\section{Thermal cycling of a plastic film: limits and scaling}

\subsection{The loop}

A film of thickness $h$ is bonded to a substrate that expands thermally and is at first taken as rigid. Strains are small, and the film carries a uniform equal biaxial stress $\sigma$, positive in tension. It is elastic--perfectly plastic and does not creep: $|\sigma|\le Y$, and the plastic strain $\varepsilon_p$ along each in-plane direction changes when $|\sigma|=Y$, in the sense of $\sigma$. The yield stress $Y$, the biaxial modulus $M$ and the expansion mismatch $\Delta\alpha=\alpha_f-\alpha_s>0$ between film and substrate are independent of temperature. Compatibility requires
\begin{equation}\label{eq:compat}
\frac{\sigma}{M}+\varepsilon_p=-\Delta\alpha\,(T-T_0),
\end{equation}
where $T_0$ is a reference temperature. The temperature starts at $T_1$ and cycles between $T_1$ and $T_2=T_1+\Delta T$. Write $\varepsilon_T=\Delta\alpha\,\Delta T$.

An elastic sweep changes the stress by $M\varepsilon_T$. If $M\varepsilon_T\le2Y$, the first heating either stays elastic or ends at $-Y$, from which cooling reaches $-Y+M\varepsilon_T\le Y$. All later cycles are then elastic: the film shakes down. If $M\varepsilon_T>2Y$, each heating ends at $-Y$ and each cooling at $+Y$, whatever the initial stress. After the first heating, each sweep takes up $2Y/M$ elastically, and Eq.~\eqref{eq:compat} leaves the plastic strain range
\begin{equation}\label{eq:range}
e=\varepsilon_T-\frac{2Y}{M}.
\end{equation}
Both in-plane directions do work, and the film flows twice per cycle, so the dissipation per unit volume and cycle is
\begin{equation}\label{eq:work}
W=\oint2\sigma\,d\varepsilon_p=4Ye.
\end{equation}

\subsection{One dimensionless group}

At given $Y$, neither $h$ nor the cycle period has a second length or time to be compared with. Hence $e$ and $W/M$ depend on $\varepsilon_T$ and $Y/M$ alone. Multiplying all stresses and strains, including $Y$ and $\varepsilon_T$, by a common factor maps solutions onto solutions. One group remains:
\begin{equation}\label{eq:group}
x=\frac{M\varepsilon_T}{2Y}=\frac{\Delta T}{\Delta T_c}=\frac{M}{M_c}=\frac{Y_c}{Y},
\end{equation}
with the shakedown thresholds
\begin{equation}
\Delta T_c=\frac{2Y}{M\Delta\alpha},\qquad M_c=\frac{2Y}{\varepsilon_T},\qquad Y_c=\frac{M\varepsilon_T}{2}.
\end{equation}
A film that starts stress-free stays elastic for $x<1/2$ and yields once for $1/2<x\le1$. For $x>1$,
\begin{equation}\label{eq:scaled}
\frac{e}{\varepsilon_T}=1-\frac1x,\qquad
\frac{W}{M\varepsilon_T^2}=\frac{2(x-1)}{x^2}.
\end{equation}

\subsection{Limits and crossovers}

Near threshold, put $x=1+\delta$ with $0<\delta\ll1$. Expansion of Eq.~\eqref{eq:scaled} gives
\begin{equation}
\frac{e}{\varepsilon_T}=\delta-\delta^2+O(\delta^3),\qquad
\frac{W}{M\varepsilon_T^2}=2\delta-4\delta^2+O(\delta^3).
\end{equation}
For $x\gg1$ the film approaches the rigid-plastic limit $e=\varepsilon_T$, $W=4Y\varepsilon_T$, both with the relative correction $-1/x$. The two asymptotes of $e/\varepsilon_T$, namely $x-1$ and $1$, cross at $x=2$, where the elastic and plastic strain ranges are equal.

Varying one parameter at a time, with $x>1$, gives three forms of Eq.~\eqref{eq:work}:
\begin{equation}
W=4Y\Delta\alpha\,(\Delta T-\Delta T_c)
=4Y\varepsilon_T\Bigl(1-\frac{M_c}{M}\Bigr)
=4Y\varepsilon_T\Bigl(1-\frac{Y}{Y_c}\Bigr).
\end{equation}
The dissipation thus grows linearly with $\Delta T$ above threshold and saturates for $M\gg M_c$. In $Y$ it is a parabola, which vanishes at $Y=0$ for lack of stress and at $Y=Y_c$ for lack of flow. Its maximum lies at the crossover $x=2$:
\begin{equation}\label{eq:max}
Y_*=\frac{M\varepsilon_T}{4},\qquad W_*=\frac{M\varepsilon_T^2}{2}.
\end{equation}

\subsection{Film thickness}

Assume the strengthening law $Y=Y_0+k/h$, with $k>0$ and $0<Y_0<Y_c$. It introduces two lengths, $h_0=k/Y_0$, at which its two terms are equal, and $h_c=k/(Y_c-Y_0)$, below which the film shakes down. With $e_\infty=\varepsilon_T-2Y_0/M$, Eqs.~\eqref{eq:range} and \eqref{eq:work} become, for $h>h_c$,
\begin{equation}\label{eq:thick}
e=e_\infty\Bigl(1-\frac{h_c}{h}\Bigr),\qquad
W=4Y_0e_\infty\Bigl(1+\frac{h_0-h_c}{h}-\frac{h_0h_c}{h^2}\Bigr).
\end{equation}
Just above threshold, with $h=h_c(1+\mu)$ and $\mu\ll1$,
\begin{equation}
W=4Y_ce_\infty\Bigl[\mu-\Bigl(2-\frac{Y_0}{Y_c}\Bigr)\mu^2+O(\mu^3)\Bigr].
\end{equation}
Thick films tend to $W_\infty=4Y_0e_\infty$, with the leading relative correction $(h_0-h_c)/h$. If $h_0>h_c$, they approach this limit from above, and $W$ reaches $W_*$ at $h_*=2h_0h_c/(h_0-h_c)$.

\subsection{Substrate compliance}

Now let the substrate be a free, linearly elastic plate of biaxial modulus $M_s$ and thickness $H\gg h$, occupying $-H<z<0$, with small deflection and elastic strain $a+bz$. To lowest order in $h/H$ the film exerts a force $\sigma h$ per unit length at $z=0$. Moment balance about that plane gives $b=3a/(2H)$, and force balance then gives $a=-4\sigma h/(M_sH)$. Adding $a$ to the right side of Eq.~\eqref{eq:compat} replaces $M$ by $M/(1+\eta)$, where
\begin{equation}
\eta=\frac{4Mh}{M_sH}.
\end{equation}
To first order in $h/H$, the threshold $\Delta T_c$ rises by the factor $1+\eta$, and $e$ and $W$ fall by the fraction $\eta/(x-1)$. The rigid-substrate result therefore requires $x-1\gg\eta$.

\subsection{Aluminium on silicon}

Take $h=1$~$\mu$m, $T_1=25\,^\circ$C and $T_2=450\,^\circ$C. Assume a (111) film on a (001) substrate with $H=500$~$\mu$m. Minimising the elastic energy of a cubic crystal over the normal strain gives
\begin{equation}
M=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}},\qquad
M_s=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.
\end{equation}
The compiled values are $C_{11}=106.75$, $C_{12}=60.41$ and $C_{44}=28.34$~GPa for Al (Blaschke), $C_{11}=165.64$ and $C_{12}=63.94$~GPa for Si (Oses 2018), and $\alpha_f=23.1$ and $\alpha_s=2.6$~ppm/K (Kaye and Laby). Held constant over the cycle, they give $M=114$~GPa, $M_s=180$~GPa and $\varepsilon_T=0.871$\%.

Assume further $Y_0=50$~MPa and $k=100$~N/m, so that $Y=150$~MPa; the following numbers are those of this model. On a rigid substrate $\Delta T_c=129$~K and $x=3.30$. In the steady loop, flow begins at $154\,^\circ$C on heating and at $321\,^\circ$C on cooling, with
\begin{equation}
e=0.607\,\%,\qquad W=3.64~\mathrm{MJ/m^3}.
\end{equation}
The film lies beyond the crossover $x=2$, yet the rigid-plastic limit overestimates both quantities by the factor $x/(x-1)=1.44$. Substrate compliance, with $\eta=0.504$\%, lowers them by 0.219\%.

The thickness scales are $h_c=0.225$~$\mu$m, $h_*=0.507$~$\mu$m and $h_0=2$~$\mu$m. Since $h>h_*$, thinning the film reduces $e$ but at first raises $W$, up to $W_*=4.31$~MJ/m$^3$ at $Y_*=247$~MPa. Further thinning closes the loop at $Y_c=494$~MPa. Thickening it on a rigid substrate raises $e$ towards $e_\infty=0.783$\% and lowers $W$ towards $W_\infty=1.57$~MJ/m$^3$.

Compared with the rigid-plastic limit $4Y\varepsilon_T$, which keeps rising as the film is thinned, the full dissipation $W=4Ye$ peaks at $h_*$ and falls to zero at $h_c$. The figure shows both against $h$ for a rigid substrate, with $\varepsilon_T=0.871$\%, $M=114$~GPa, $Y_0=50$~MPa and $k=100$~N/m held fixed. The gap narrows in thick films but does not close, because each sweep still takes up at least $2Y_0/M$ elastically.

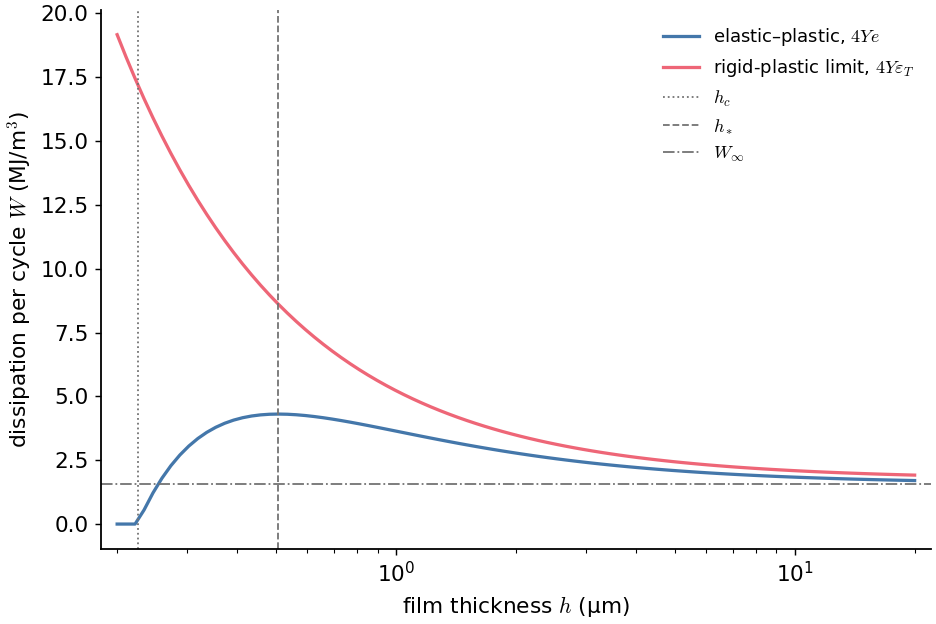

